Dear colleague,

A 90-degree partial that relaxes a tensile (001) film drags a stacking fault behind it, and the cost of this fault grows in proportion to the film thickness, just as the elastic gain does. The consequence is a misfit below which no such partial lowers the energy, however thick the film. Here is the derivation for your Si layers on relaxed Si0.7Ge0.3.

PREMISES AND CONVENTIONS

The film has thickness h and lies coherently on a thick, stress-free substrate. Film and substrate are linear, isotropic elastic bodies with the same shear modulus G and Poisson ratio ν. The misfit is f = (a_s − a_f)/a_f, where a_s and a_f are the relaxed lattice parameters of substrate and film, so f > 0 means tension. I consider one straight dislocation, isolated from all others, and omit the energy of the surface step it leaves. All energies are per unit length of the dislocation line. "Enters" means that the dislocation at the interface lowers the total energy; barriers to nucleation and glide are not part of the calculation.

1. STRESS IN THE COHERENT FILM

Let axis 3 be the film normal. Coherence gives ε11 = ε22 = f, and the free surface gives σ33 = 0. Hooke's law then yields ε33 = −2νf/(1 − ν), and the in-plane stress is

σ11 = σ22 = M f, with M = 2G(1 + ν)/(1 − ν).

2. GEOMETRY AND SENSE OF SLIP

Take the glide plane (111), with unit normal n = [1 1 1]/√3, and the dislocation line along [1 −1 0], which lies in both the glide plane and the interface. The angle φ between glide plane and interface obeys

cos φ = 1/√3, sin φ = √(2/3), φ = 54.7 degrees.

Let the Burgers vector b be the displacement of the material on the side to which n points, relative to the other side. Choose

b = (a_f/6)[1 1 −2], b_p = |b| = a_f/√6.

This vector is perpendicular to the line, so the partial has pure edge character.

The sign of b matters. Neighbouring (111) lattice layers are offset laterally by the projection of (a_f/2)[1 1 0] onto the plane. That projection is (a_f/2)[1 1 0] − (a_f/3)[1 1 1] = (a_f/6)[1 1 −2], which is b itself. Call the layer below the cut A and the one above it B. A further shift by b carries B to the third stacking position, C, and produces a stacking fault. A shift by −b would put B directly over A. I admit the first shift and exclude the second.

The film stress, resolved on the glide plane along b, is

τ_m = n·σ·b/b_p = M f (1 + 1)/(√3 √6) = M f √2/3 = M f sin φ cos φ.

It is positive for f > 0. Tension therefore drives the partial in the admitted sense.

3. ENERGY OF MAKING THE DISLOCATION

Cut the film along the glide plane from the surface down to the interface. The cut has width

L = h/sin φ.

Now displace its two sides by λb, with λ rising slowly from 0 to 1. Two shear tractions act on the cut. The film stress τ_m assists the slip. The dislocation's own stress, λτ_d(s) at distance s from the line, opposes it. The work supplied from outside is

∫₀¹ dλ ∫ ds b_p [λτ_d(s) − τ_m] = (b_p/2) ∫ τ_d ds − b_p τ_m L.

The factor 1/2 belongs to the self-energy alone, because the film stress is already at full strength when slip begins. With the values of τ_m and L, the second term becomes

b_p τ_m L = M f b_p cos φ h.

This is the elastic energy released by the slip.

4. SELF-ENERGY

In an infinite body, let s run along b and let t be the coordinate normal to the glide plane. The displacements of an edge dislocation are

u_s = (b_p/2π) { arctan(t/s) + s t/[2(1 − ν)(s² + t²)] }

u_t = −(b_p/2π) { (1 − 2ν)/[4(1 − ν)] · ln[(s² + t²)/b_p²] + (s² − t²)/[4(1 − ν)(s² + t²)] }.

The arctangent stands for the polar angle, which grows by 2π on a circuit around the line, so u_s jumps by b_p as required. These displacements satisfy the equilibrium equations of plane strain. The shear stress G(∂u_s/∂t + ∂u_t/∂s), taken at t = 0, has the magnitude

G b_p/[2π(1 − ν) s].

The free surface adds a correction. Outside the core, h is the one length in the elastic half-space problem, so the traction on the cut must have the form

τ_d(s) = G b_p/[2π(1 − ν)] · [1/s + g(s/h)/h].

The correcting field removes tractions from a surface at distance h and has no singularity at the line, so g is bounded on the cut.

Integrate from a core radius r0 to L. With

K = G b_p²/[4π(1 − ν)],

the result for r0/h → 0 is

(b_p/2) ∫ τ_d ds = K { ln[h/(r0 sin φ)] + J },

where J is the integral of g(u) from u = 0 to u = 1/sin φ. It does not depend on h. The core interior and the work done on the core boundary add an energy E_c, which in the same limit is also independent of h. All these constants fit into one number α, defined by

ln α = ln[b_p/(r0 sin φ)] + J + E_c/K.

The self-energy is then K ln(αh/b_p). I use this logarithmic form as the model for h ≥ b_p, with α > 1.

5. THE CRITICAL CONDITION

The slipped strip of width L is faulted from the interface to the surface. With fault energy γ per unit area, it costs γL = γh/sin φ. The total energy change is

W(h) = K ln(αh/b_p) + γh/sin φ − M f b_p cos φ h.

Setting W = 0 gives the critical condition:

M f b_p cos φ h = G b_p² ln(αh/b_p)/[4π(1 − ν)] + γh/sin φ.

6. THE THRESHOLD

Two terms of W are proportional to h. They cancel at the misfit

f₀ = γ/(M b_p sin φ cos φ) = 3γ/(√2 M b_p).

Collect them, and measure thickness as x = h/b_p:

W/K = ln(αx) − q x, with q = 8π(1 + ν) cos φ (f − f₀).

There are two cases.

(a) f ≤ f₀. Then q ≤ 0. Since ln(αx) > 0 for every x ≥ 1, W is positive at every thickness. No 90-degree partial enters, and this includes the case of equality.

(b) f > f₀. Then q > 0, and the linear term outgrows the logarithm, so W becomes negative in a sufficiently thick film. If in addition q < ln α, then W is positive at x = 1. As a function of x, W is concave, so it crosses zero exactly once for x > 1. This crossing is the critical thickness h_c:

h_c/b_p = ln(αh_c/b_p)/q.

Within the model, f₀ is thus a sharp boundary. As f approaches f₀ from above, q tends to zero. Because h_c/b_p is larger than (ln α)/q, the critical thickness then grows without limit.

The threshold can also be read as a film stress,

σ₀ = γ/(b_p sin φ cos φ),

in which no elastic constant appears. At σ₀ the resolved shear stress times b_p equals γ: the force pulling the partial forward matches the force with which the fault pulls it back. The line energy drops out because, per unit thickness, it vanishes as h → ∞.

7. YOUR FILM: TENSILE Si ON RELAXED Si0.7Ge0.3

For the elastic constants of Si I take the compiled values of Oses 2018: C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The isotropic model needs two constants, for which I choose the Voigt averages:

B = (C11 + 2C12)/3 = 97.8 GPa
G = (C11 − C12 + 3C44)/5 = 68.0 GPa
ν = (3B − 2G)/(6B + 2G) = 0.218

They give M = 212 GPa, which I use for film and substrate alike.

The remaining parameters are assumed: a film lattice parameter a_f = 0.54 nm, a misfit f = 1.1 percent, a fault energy γ = 0.06 J/m² and a core parameter α = 4. The results below therefore belong to this model film.

The Burgers vector has length b_p = 0.220 nm. The threshold stress is σ₀ = 0.577 GPa, and the threshold misfit is

f₀ = 0.273 percent.

The assumed misfit lies above it, so the partial can enter. Here q = 0.146, which is below ln α = 1.39, so there is one critical thickness:

h_c = 7.39 nm.

With γ set to zero, the same equation would give 5.15 nm; the fault delays the entry of the partial. As a check on the sign, take a film of h = 10 nm. There the partial changes the energy by W = −3.00 eV per nm of line, a negative value, so it is favoured.

The critical misfit, at which W = 0, is plotted against the film thickness h for γ = 0.06 J/m² and for γ = 0, with a_f = 0.54 nm, α = 4 and the elastic constants above held fixed. With the fault, the curve levels off at f₀ = 0.273 percent, whereas without it the curve keeps falling towards zero. The line of the assumed misfit meets the two curves at the critical thicknesses 7.39 nm and 5.15 nm.

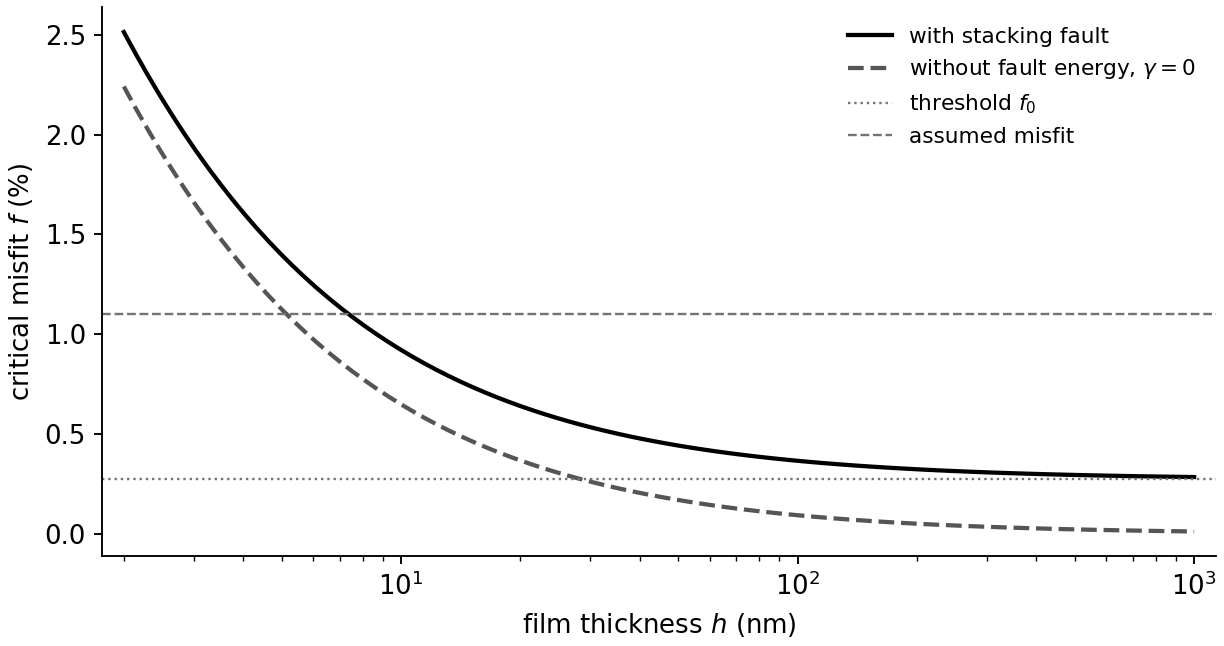

The threshold can also be evaluated with the cubic stiffness of the film, because σ₀ contains no elastic constant. For a cubic (001) film, σ33 = 0 gives ε33 = −2C12 f/C11, and hence

σ11/f = C11 + C12 − 2C12²/C11 = 180 GPa.

Dividing σ₀ by this modulus gives a threshold misfit of 0.320 percent. It is higher than the isotropic value and still below the assumed misfit, so both moduli place your model film on the side where a sufficiently thick layer admits the partial.